\section*{Nuclear stopping from Rutherford scattering with a screening cut-off}

\paragraph{The line under comment.}
An ion of mass $M_1$, charge number $Z_1$ and laboratory kinetic energy $E$ passes atoms of mass $M_2$ and charge number $Z_2$ that are at rest. In Gaussian units the cross-section for a transfer of energy between $T$ and $T+dT$ is
\begin{equation}
d\sigma=\pi\,\frac{M_1}{M_2}\,\frac{(Z_1Z_2e^2)^2}{E}\,\frac{dT}{T^2},
\qquad T_{\min}\le T\le T_{\max}=\gamma E,
\label{eq:dsigma}
\end{equation}
with $\gamma=4M_1M_2/(M_1+M_2)^2$, and the nuclear stopping cross-section is
\begin{equation}
S_n=\pi\,\frac{M_1}{M_2}\,\frac{(Z_1Z_2e^2)^2}{E}\,\ln\frac{T_{\max}}{T_{\min}} .
\label{eq:Sn}
\end{equation}

\paragraph{Premises.}
\begin{enumerate}
\item Each collision involves one ion and one free atom, obeys Newtonian mechanics and conserves kinetic energy between the distant past and the distant future.
\item If the impact parameter $b$ is at most a screening length $a$, the pair interacts through the repulsive potential $k/r$ along the whole orbit, with $k=Z_1Z_2e^2$.
\item If $b>a$, no energy is transferred.
\item The atoms are placed at random, so that impact parameters are spread evenly over the area normal to the path, and the losses in successive collisions add.
\end{enumerate}
In SI units $k=Z_1Z_2e^2/(4\pi\varepsilon_0)$, and every formula written with $k$ keeps its form.

\paragraph{On ``$E$'': two energies enter.}
The orbit is bent by the relative motion, whose mass is $\mu=M_1M_2/(M_1+M_2)$. The atom starts at rest, so the initial relative speed $v$ is the speed of the ion, and $E=M_1v^2/2$. The energy of the relative motion is therefore
\begin{equation}
E_c=\frac{\mu v^2}{2}=\frac{M_2}{M_1+M_2}\,E .
\label{eq:Ec}
\end{equation}
In a head-on collision the relative motion stops at the distance $d$ where $k/d=E_c$. This gives the length that sets the scale of the orbit:
\begin{equation}
d=\frac{k}{E_c}=\frac{k\,(M_1+M_2)}{M_2E}.
\label{eq:d}
\end{equation}

\paragraph{On ``Rutherford'': the deflection without solving for the orbit.}
Let $\mathbf r$ point from the atom to the ion. The relative velocity is at first $v$ along $+x$, and the incoming path lies at $y=b>0$. Write the direction of $\mathbf r$ as
\begin{equation}
\hat{\mathbf r}=(-\cos\psi,\ \sin\psi).
\end{equation}
In the distant past $\psi=0$. In the distant future $\hat{\mathbf r}$ is parallel to the outgoing velocity, which makes the angle $\theta$ with $+x$. Hence $\hat{\mathbf r}=(\cos\theta,\sin\theta)$ there, and $\psi=\pi-\theta$.

The force is central, so angular momentum is conserved, and its magnitude divided by $\mu$ gives $r^2\dot\psi=vb$. Newton's equation for the relative velocity $\mathbf u$ is $\mu\,\dot{\mathbf u}=k\hat{\mathbf r}/r^2$. Division by $\dot\psi=vb/r^2$ removes the distance:
\begin{equation}
\frac{d\mathbf u}{d\psi}=\frac{k}{\mu vb}\,\hat{\mathbf r}(\psi).
\label{eq:hodograph}
\end{equation}
The potential vanishes at both ends of the orbit, so the final speed is again $v$. The $y$ component of \eqref{eq:hodograph}, integrated over the whole orbit, reads
\begin{equation}
v\sin\theta=\frac{k}{\mu vb}\int_0^{\pi-\theta}\sin\psi\,d\psi
=\frac{k}{\mu vb}\,(1+\cos\theta).
\end{equation}
Since $(1+\cos\theta)/\sin\theta=\cot(\theta/2)$ and $k/(\mu v^2)=d/2$,
\begin{equation}
b=\frac d2\cot\frac\theta2 .
\label{eq:b}
\end{equation}
The division by $b$ excludes $b=0$. That point has zero area and contributes nothing to a cross-section.

\paragraph{On ``$T_{\max}=\gamma E$'': the recoil seen in the laboratory.}
The centre of mass moves with the velocity $V\hat{\mathbf x}$, where $V=M_1v/(M_1+M_2)$. In its frame the atom has the velocity $-V\hat{\mathbf x}$ before the collision. Afterwards it has the velocity $-V\hat{\mathbf n}$, where $\hat{\mathbf n}$ is the direction of the outgoing relative velocity. Adding $V\hat{\mathbf x}$ returns to the laboratory, where the recoil velocity is $V(\hat{\mathbf x}-\hat{\mathbf n})$. Because $\hat{\mathbf x}\cdot\hat{\mathbf n}=\cos\theta$, the recoil energy is
\begin{equation}
T=\frac{M_2V^2}{2}\,(2-2\cos\theta)=2M_2V^2\sin^2\frac\theta2 .
\end{equation}
Inserting $V$ and $v^2=2E/M_1$ gives
\begin{equation}
T=\gamma E\,\sin^2\frac\theta2=T_{\max}\sin^2\frac\theta2 .
\label{eq:T}
\end{equation}
The largest transfer belongs to $\theta=\pi$, the head-on limit. Equation \eqref{eq:T} follows from the conservation laws and does not contain the potential, which enters through \eqref{eq:b}.

\paragraph{On ``$dT/T^2$'': from a ring of area to a spectrum of recoils.}
With $\sin^2(\theta/2)=1/[1+\cot^2(\theta/2)]$, equations \eqref{eq:b} and \eqref{eq:T} combine to
\begin{equation}
T(b)=\frac{T_{\max}}{1+4b^2/d^2},
\qquad
b^2=\frac{d^2}{4}\left(\frac{T_{\max}}{T}-1\right).
\label{eq:Tb}
\end{equation}
The transfer falls steadily as $b$ grows, so each $T$ belongs to one $b$. The ring between $b$ and $b+db$ has the area $2\pi b\,db=\pi\,d(b^2)$. A positive $dT$ corresponds to a negative $d(b^2)$, and the area is counted as positive:
\begin{equation}
d\sigma=\pi\left|\frac{d(b^2)}{dT}\right|dT=\frac{\pi d^2T_{\max}}{4}\,\frac{dT}{T^2}.
\label{eq:ring}
\end{equation}
The masses in the prefactor simplify as follows:
\begin{equation}
\frac{d^2T_{\max}}{4}
=\frac14\,\frac{k^2(M_1+M_2)^2}{M_2^2E^2}\,\frac{4M_1M_2E}{(M_1+M_2)^2}
=\frac{M_1}{M_2}\,\frac{k^2}{E}.
\label{eq:prefactor}
\end{equation}
Equations \eqref{eq:ring} and \eqref{eq:prefactor} give \eqref{eq:dsigma}. The factor $M_1/M_2$ is what remains after the square of the energy $E_c$ has been combined with the laboratory energy $T_{\max}$.

\paragraph{On ``stopping cross-section'': why $T$ is the weight.}
Let the target hold $N$ atoms per unit volume. An area $A$ of a layer of thickness $dx$ contains $NA\,dx$ atoms. For an ion that crosses this area at a random point, each atom offers the probability $d\sigma/A$ of a transfer in $dT$. The mean number of such transfers is $N\,dx\,d\sigma$, and the mean energy lost to recoils is $N\,dx\int T\,d\sigma$. The stopping cross-section is this loss divided by $N\,dx$, the number of atoms per unit area of the layer:
\begin{equation}
S_n=-\frac1N\left(\frac{dE}{dx}\right)_{n}=\int_{T_{\min}}^{T_{\max}}T\,d\sigma
=\pi\,\frac{M_1}{M_2}\,\frac{k^2}{E}\int_{T_{\min}}^{T_{\max}}\frac{dT}{T}.
\label{eq:average}
\end{equation}
The last integral is $\ln(T_{\max}/T_{\min})$, which proves \eqref{eq:Sn}. One power of $T$ in the denominator is cancelled by the weight, and the other produces the logarithm.

\paragraph{On ``$T_{\min}$'': the screening length decides it.}
If $T_{\min}$ tends to zero at fixed $E$, the logarithm in \eqref{eq:Sn} grows without bound. By \eqref{eq:Tb} this limit means $b\to\infty$, so the divergence comes from distant collisions. Premise 3 removes them. The smallest transfer is the one at $b=a$,
\begin{equation}
T_{\min}=T(a)=\frac{T_{\max}}{1+4\varepsilon^2},
\qquad
\varepsilon=\frac ad=\frac{a\,M_2E}{k\,(M_1+M_2)},
\label{eq:Tmin}
\end{equation}
and the stopping cross-section becomes
\begin{equation}
S_n=\pi\,\frac{M_1}{M_2}\,\frac{k^2}{E}\,\ln\!\left(1+4\varepsilon^2\right).
\label{eq:Sna}
\end{equation}
The reduced energy $\varepsilon$ compares the screening length with the head-on distance of closest approach.

\paragraph{A check by counting.}
The cross-section for a transfer of any size must equal the area of the disc $b\le a$. Integration of \eqref{eq:ring} confirms it:
\begin{equation}
\int_{T_{\min}}^{T_{\max}}d\sigma
=\frac{\pi d^2T_{\max}}{4}\left(\frac1{T_{\min}}-\frac1{T_{\max}}\right)
=\frac{\pi d^2}{4}\,4\varepsilon^2=\pi a^2 .
\label{eq:count}
\end{equation}
The mean transfer per collision is therefore $S_n/(\pi a^2)$.

\paragraph{On ``$\ln(T_{\max}/T_{\min})$'': what is held fixed when $E$ changes.}
Let $\Lambda=\ln(T_{\max}/T_{\min})$. If $T_{\min}$ is a fixed energy, \eqref{eq:Sn} gives the loss in transfers above that energy, and $E\,d\Lambda/dE=1$. If $a$ is fixed instead, $\varepsilon$ is proportional to $E$, and
\begin{equation}
E\,\frac{d\Lambda}{dE}=\frac{8\varepsilon^2}{1+4\varepsilon^2}=2\left(1-\frac{T_{\min}}{T_{\max}}\right).
\label{eq:slope}
\end{equation}
This slope tends to 2 for large $\varepsilon$. The difference arises because $T_{\min}$ in \eqref{eq:Tmin} itself depends on $E$: for large $\varepsilon$ it falls as $1/E$, since a faster ion gives a weaker push at the same distance.

\paragraph{On ``$1/E$'': the stopping has a maximum.}
Expressing $E$ through $\varepsilon$ turns \eqref{eq:Sna} into
\begin{equation}
S_n=\pi a k\,\frac{M_1}{M_1+M_2}\,\frac{\ln(1+4\varepsilon^2)}{\varepsilon}.
\label{eq:reduced}
\end{equation}
At fixed $a$ the energy dependence sits in the last fraction. With $w=4\varepsilon^2$, its derivative with respect to $\varepsilon$ is $g(w)/\varepsilon^2$, where
\begin{equation}
g(w)=\frac{2w}{1+w}-\ln(1+w),\qquad g'(w)=\frac{1-w}{(1+w)^2}.
\end{equation}
The function $g$ starts at zero, rises up to $w=1$ and then falls towards $-\infty$. It has one positive zero, at $w=$ 3.92, where it changes from positive to negative. The stopping cross-section thus has a single maximum, at $\varepsilon=$ 0.990. Below it $S_n$ rises with energy, and above it $S_n$ falls.

The change of sign of $g$ appears as the peak at $\varepsilon=$ 0.990 when the last fraction of \eqref{eq:reduced} is plotted against $\varepsilon$, which is proportional to $E$ for a given pair of atoms and fixed $a$. On the logarithmic energy axis the curve falls more slowly above the maximum than it rises below it.

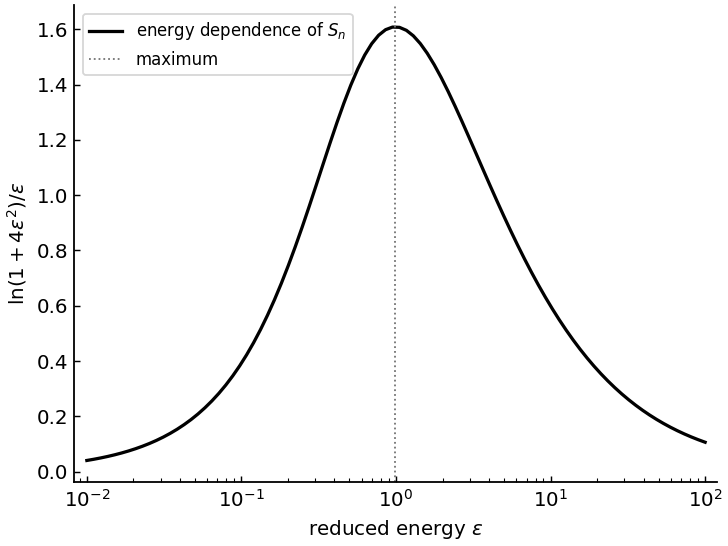

\paragraph{On the average: which collisions carry the loss.}
By \eqref{eq:average}, equal intervals of $\ln T$ contribute equally to $S_n$. Half of the loss therefore comes from transfers above
\begin{equation}
T_h=\sqrt{T_{\min}T_{\max}} .
\end{equation}
The number of collisions is weighted by $dT/T^2$ instead. The share of collisions with $T>T_h$ is
\begin{equation}
\frac{1/T_h-1/T_{\max}}{1/T_{\min}-1/T_{\max}}
=\frac{1}{1+\sqrt{T_{\max}/T_{\min}}}.
\label{eq:share}
\end{equation}

\paragraph{Numbers: hydrogen at 500 keV in germanium.}
The ion is treated as a bare proton, with $Z_1=1$ and $M_1=$ 1.007 amu. The germanium atoms have $Z_2=$ 32 and are all given the mean mass 72.63 amu. The screening length is an assumed parameter of the model, $a=$ 0.15 \AA, so the results below are those of the model.

The Coulomb constant of the pair is $k=$ 460.8 eV\,\AA, and \eqref{eq:Ec} gives $E_c=$ 493.2 keV. The head-on distance is $d=$ 9.34 × 10⁻⁴ \AA, hence $\varepsilon=$ 161. This lies above the maximum of \eqref{eq:reduced}, which the model places at an ion energy of 3.08 keV, so $S_n$ falls with energy here.

The limits of the transfer are $T_{\max}=$ 27.0 keV and $T_{\min}=$ 0.262 eV, and their logarithm is $\Lambda=$ 11.5. Equation \eqref{eq:Sn} then yields
\begin{center}
$S_n=$ 0.214 eV\,\AA$^2$ per atom.
\end{center}
Doubling the assumed $a$ would raise this value by 12.0 \%, because $a$ enters through the logarithm.

The mean transfer per collision is 3.02 eV. Half of the loss comes from transfers above $T_h=$ 84.0 eV, which make up 0.310 \% of the collisions.

For a layer with 100 atoms per \AA$^2$, with the ion energy held at its initial value, the mean number of collisions is 7.07. The mean nuclear energy loss in the layer is 21.4 eV, which is less than one thousandth of the ion energy.